# Best blend of two poor solvents for a resist

**Question.** Two liquids each fail to dissolve a resist polymer. Which volume fraction brings their blend closest to the polymer in Hansen space, and is that close enough?

## 1. Premises and conventions

- **Parameters.** Each substance has three Hansen parameters $\delta_D,\delta_P,\delta_H\ge 0$ (dispersion, polar, hydrogen bonding), in MPa$^{1/2}$. All refer to one temperature and pressure.
- **Composition.** $f$ is the volume fraction of liquid B, formed from the volumes before mixing:
$$f=\frac{V_B}{V_A+V_B},\qquad 0\le f\le 1 .$$
- **Blend.** A and B form one homogeneous liquid at every $f$. Volumes add. The liquid at the polymer keeps the composition $f$.
- **Cohesion.** In each channel $k=D,P,H$ the cohesive energy density of a pure liquid is $\delta_k^2$. In the blend, pairs of volume elements meet at random, and the energy density of an unlike pair is the geometric mean of the two like ones.
- **Distance.** The distance $d$ between a liquid and the polymer (superscript $S$, for the solid film) obeys
$$d^2=4(\delta_D-\delta_D^S)^2+(\delta_P-\delta_P^S)^2+(\delta_H-\delta_H^S)^2 .$$
- **Dissolution rule.** The polymer has an interaction radius $R_0>0$. A liquid is predicted to dissolve it if $d<R_0$. A liquid with $d\ge R_0$ is called poor.

## 2. Parameters of the blend

Random pairing gives the weights $(1-f)^2$ for AA, $2f(1-f)$ for AB and $f^2$ for BB. With the geometric mean $\delta_k^A\delta_k^B$ for the unlike pair,
$$(\delta_k)^2=(1-f)^2(\delta_k^A)^2+2f(1-f)\,\delta_k^A\delta_k^B+f^2(\delta_k^B)^2 .$$

The right side is a perfect square. Both terms inside it are non-negative, so the positive root is
$$\delta_k(f)=(1-f)\,\delta_k^A+f\,\delta_k^B .$$

Each Hansen parameter of the blend is the volume-weighted mean.

## 3. Coordinates that make the distance Euclidean

Assign to each substance the point
$$\mathbf X=(2\delta_D,\ \delta_P,\ \delta_H).$$

The factor 2 in the first coordinate, once squared, supplies the factor 4 in $d^2$. Hence $d$ is the ordinary distance between two points.

Let $\mathbf A,\mathbf B,\mathbf P$ be the points of liquid A, liquid B and the polymer. Doubling a coordinate preserves a weighted mean, so the blend lies at
$$\mathbf X(f)=(1-f)\mathbf A+f\mathbf B=\mathbf A+f\,\mathbf u,\qquad \mathbf u=\mathbf B-\mathbf A .$$

As $f$ runs from 0 to 1, the blend runs along the straight segment from $\mathbf A$ to $\mathbf B$. The task is to find the point of this segment nearest to $\mathbf P$.

Abbreviations:
$$\mathbf w=\mathbf P-\mathbf A,\quad L=|\mathbf u|,\quad a=|\mathbf P-\mathbf A|,\quad b=|\mathbf P-\mathbf B| .$$

Take $L>0$. If $L=0$, the two points coincide, $d$ does not depend on $f$, and there is nothing to optimise.

## 4. Minimum on the whole line

The vector from blend to polymer is $\mathbf P-\mathbf X(f)=\mathbf w-f\mathbf u$. Its square is
$$d^2(f)=a^2-2f\,\mathbf w\cdot\mathbf u+f^2L^2 .$$

Complete the square in $f$:
$$d^2(f)=h^2+L^2(f-f_0)^2,$$
$$f_0=\frac{\mathbf w\cdot\mathbf u}{L^2},\qquad h^2=a^2-\frac{(\mathbf w\cdot\mathbf u)^2}{L^2}.$$

Check: expanding $L^2(f-f_0)^2$ gives $f^2L^2-2f\,\mathbf w\cdot\mathbf u+(\mathbf w\cdot\mathbf u)^2/L^2$. The last term cancels against the one in $h^2$.

The Cauchy–Schwarz inequality gives $(\mathbf w\cdot\mathbf u)^2\le a^2L^2$, so $h^2\ge 0$ and $h$ is real.

**Geometry.** At $f=f_0$,
$$(\mathbf w-f_0\mathbf u)\cdot\mathbf u=\mathbf w\cdot\mathbf u-f_0L^2=0 .$$
The connecting vector is perpendicular to the line AB. Thus $f_0$ marks the foot of the perpendicular from $\mathbf P$, and $h$ is its length.

## 5. Restriction to real blends

A blend needs $0\le f\le1$. Since $h$ and $L$ are fixed, minimising $d$ means minimising $|f-f_0|$ on this interval.

- $f_0<0$: $|f-f_0|=f-f_0$ grows with $f$. The minimum is at $f=0$, pure A.
- $0\le f_0\le1$: $f=f_0$ is allowed and makes the square vanish.
- $f_0>1$: $|f-f_0|=f_0-f$ falls with $f$. The minimum is at $f=1$, pure B.

All three cases in one line:
$$\boxed{\,f^\ast=\min\!\left[1,\ \max\!\left(0,\ \frac{(\mathbf P-\mathbf A)\cdot(\mathbf B-\mathbf A)}{|\mathbf B-\mathbf A|^2}\right)\right]}$$

The smallest distance is
$$d^\ast=\sqrt{h^2+L^2(f^\ast-f_0)^2},$$
and the best blend is predicted to dissolve the resist if $d^\ast<R_0$.

Written in Hansen parameters, with $\Delta_k=\delta_k^B-\delta_k^A$,
$$f_0=\frac{4(\delta_D^S-\delta_D^A)\Delta_D+(\delta_P^S-\delta_P^A)\Delta_P+(\delta_H^S-\delta_H^A)\Delta_H}{4\Delta_D^2+\Delta_P^2+\Delta_H^2}.$$

**Exchange of labels.** With A and B swapped, the formula gives
$$\frac{(\mathbf w-\mathbf u)\cdot(-\mathbf u)}{L^2}=1-f_0 ,$$
which is the fraction of A in the same blend. The result does not depend on which liquid is called B.

## 6. The same result from three distances

From $\mathbf P-\mathbf B=\mathbf w-\mathbf u$,
$$b^2=a^2-2\,\mathbf w\cdot\mathbf u+L^2\quad\Rightarrow\quad 2\,\mathbf w\cdot\mathbf u=a^2+L^2-b^2 .$$

Division by $2L^2$ gives
$$f_0=\frac12+\frac{a^2-b^2}{2L^2}.$$

Consequences:

- The foot lies strictly between A and B if and only if $|a^2-b^2|<L^2$.
- If both liquids are equally far from the polymer, $f_0=\tfrac12$ whatever $L$ is.

Inserting $2\,\mathbf w\cdot\mathbf u$ into $d^2(f)$ gives
$$d^2(f)=(1-f)a^2+f\,b^2-f(1-f)L^2 .$$

The last term is the gain from blending: for $0<f<1$ the squared distance lies below the weighted mean of the two pure values. At fixed $a$, $b$ and $f$, the gain grows with the separation $L$ of the two liquids.

## 7. When two poor solvents make a good one

Let both liquids be poor: $a\ge R_0$ and $b\ge R_0$.

**Claim.** Some blend is predicted to dissolve the resist if and only if
$$0<f_0<1\quad\text{and}\quad h<R_0 .$$

*Proof.* If $f_0\le0$, the nearest blend is pure A, with $d^\ast=a\ge R_0$. If $f_0\ge1$, it is pure B, with $d^\ast=b\ge R_0$. In both cases no blend qualifies. If $0<f_0<1$, then $d^\ast=h$, and a qualifying blend exists exactly when $h<R_0$. ∎

**Composition window.** When the claim's conditions hold, $d(f)<R_0$ means $L^2(f-f_0)^2<R_0^2-h^2$, so
$$f_0-s<f<f_0+s,\qquad s=\frac{\sqrt{R_0^2-h^2}}{L}.$$

This window needs no clipping. At $f=0$, the condition $a^2\ge R_0^2$ reads $h^2+L^2f_0^2\ge R_0^2$, hence $f_0\ge s$. At $f=1$, the condition $b^2\ge R_0^2$ gives $1-f_0\ge s$ in the same way. The window therefore lies within $[0,1]$.

## 8. Response to a shift of the polymer point

Let the polymer point move from $\mathbf P$ to $\mathbf P+\mathbf q$.

**Optimum.** $f_0$ is linear in $\mathbf P$, so it changes by
$$\Delta f_0=\frac{\mathbf q\cdot\mathbf u}{L^2},\qquad |\Delta f_0|\le\frac{|\mathbf q|}{L}.$$
A shift perpendicular to AB leaves $f_0$ unchanged.

**Prediction for the blend already chosen.** By the triangle inequality its new distance is at most $d^\ast+|\mathbf q|$. The prediction of dissolution therefore survives every shift with
$$|\mathbf q|<R_0-d^\ast .$$

A change $\varepsilon$ in $\delta_P^S$ or $\delta_H^S$ alone has $|\mathbf q|=|\varepsilon|$. A change $\varepsilon$ in $\delta_D^S$ alone has $|\mathbf q|=2|\varepsilon|$, because the first coordinate is doubled.

## 9. Numerical illustration: isopropanol with water for PMMA

**Model system.** A stands for isopropanol, B for water and P for PMMA. All Hansen parameters below and the interaction radius are assumed round values. The results belong to this model.

| Assumed, in MPa$^{1/2}$ | $\delta_D$ | $\delta_P$ | $\delta_H$ |
|---|---|---|---|
| A, model isopropanol | 16 | 6 | 16 |
| B, model water | 15 | 20 | 17 |
| P, model PMMA | 18 | 11 | 9 |

Assumed interaction radius: $R_0$ = 9 MPa$^{1/2}$.

**Step 1: difference vectors**, first coordinate doubled, in MPa$^{1/2}$:

- $\mathbf w=\mathbf P-\mathbf A$: (4.0, 5.0, -7.0)
- $\mathbf u=\mathbf B-\mathbf A$: (-2.0, 14.0, 1.0)

**Step 2: pure liquids.** $a$ = 9.49 MPa$^{1/2}$ and $b$ = 13.5 MPa$^{1/2}$. Both exceed $R_0$, so both model liquids are poor.

**Step 3: optimum.** $\mathbf w\cdot\mathbf u$ = 55.0 MPa and $L^2$ = 201.0 MPa. Their ratio is $f_0$ = 0.274. It lies between 0 and 1, so no clipping occurs and $f^\ast=f_0$.

**Step 4: distance.** $d^\ast=h$ = 8.66 MPa$^{1/2}$. This is below $R_0$, so the best blend is predicted to dissolve the model resist.

**Step 5: window.** $s$ = 0.173, so the prediction holds for $f$ between 0.100 and 0.447.

The distance $d(f)$ of the blend is compared with the interaction radius $R_0$ = 9 MPa$^{1/2}$ across all compositions, with the Hansen parameters fixed at the assumed values above. The curve starts above $R_0$ at pure A, dips only slightly below it around $f^\ast$, and climbs well above it towards pure B. Its two crossings with the line $R_0$ are the ends of the window.

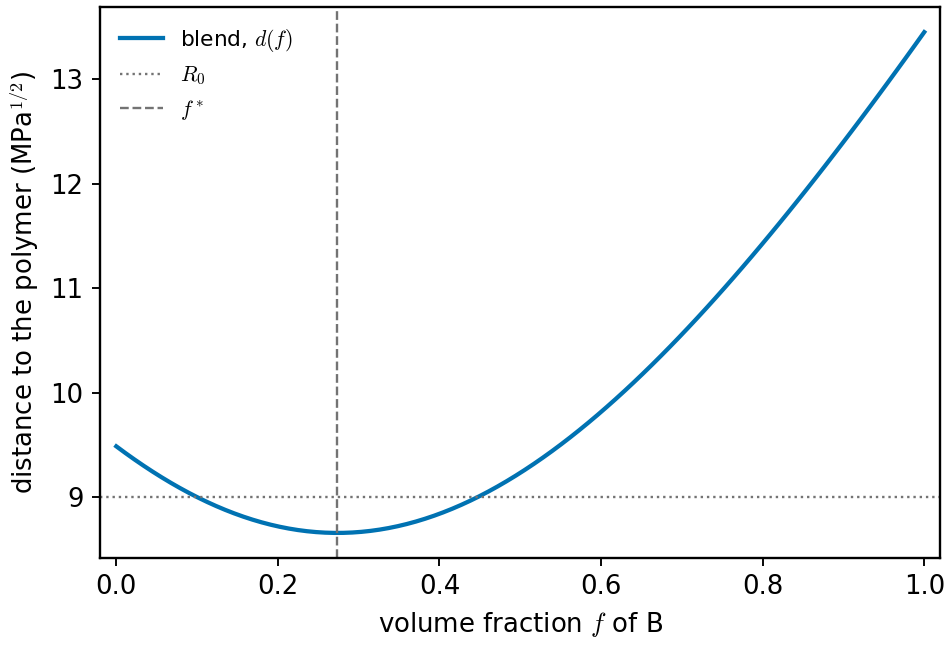

| Liquid | $f$ | $d$ in MPa$^{1/2}$ | Prediction |
|---|---|---|---|
| pure A | 0 | 9.49 | not dissolved |
| three volumes A, one volume B | 1/4 | 8.66 | dissolved |
| best blend | 0.274 | 8.66 | dissolved |
| equal volumes | 1/2 | 9.23 | not dissolved |
| pure B | 1 | 13.5 | not dissolved |

**Step 6: recipe.** For a total of 100 cm³, counted before mixing, take 27.4 cm³ of B and 72.6 cm³ of A.

**Step 7: shift of the polymer point.** Let $\delta_P^S$ be larger by an assumed 0.25 MPa$^{1/2}$. The optimum moves by $\Delta f_0$ = 0.0174. The margin $R_0-d^\ast$ is 0.343 MPa$^{1/2}$, which exceeds the shift. The blend of step 6 is therefore still predicted to dissolve the model resist.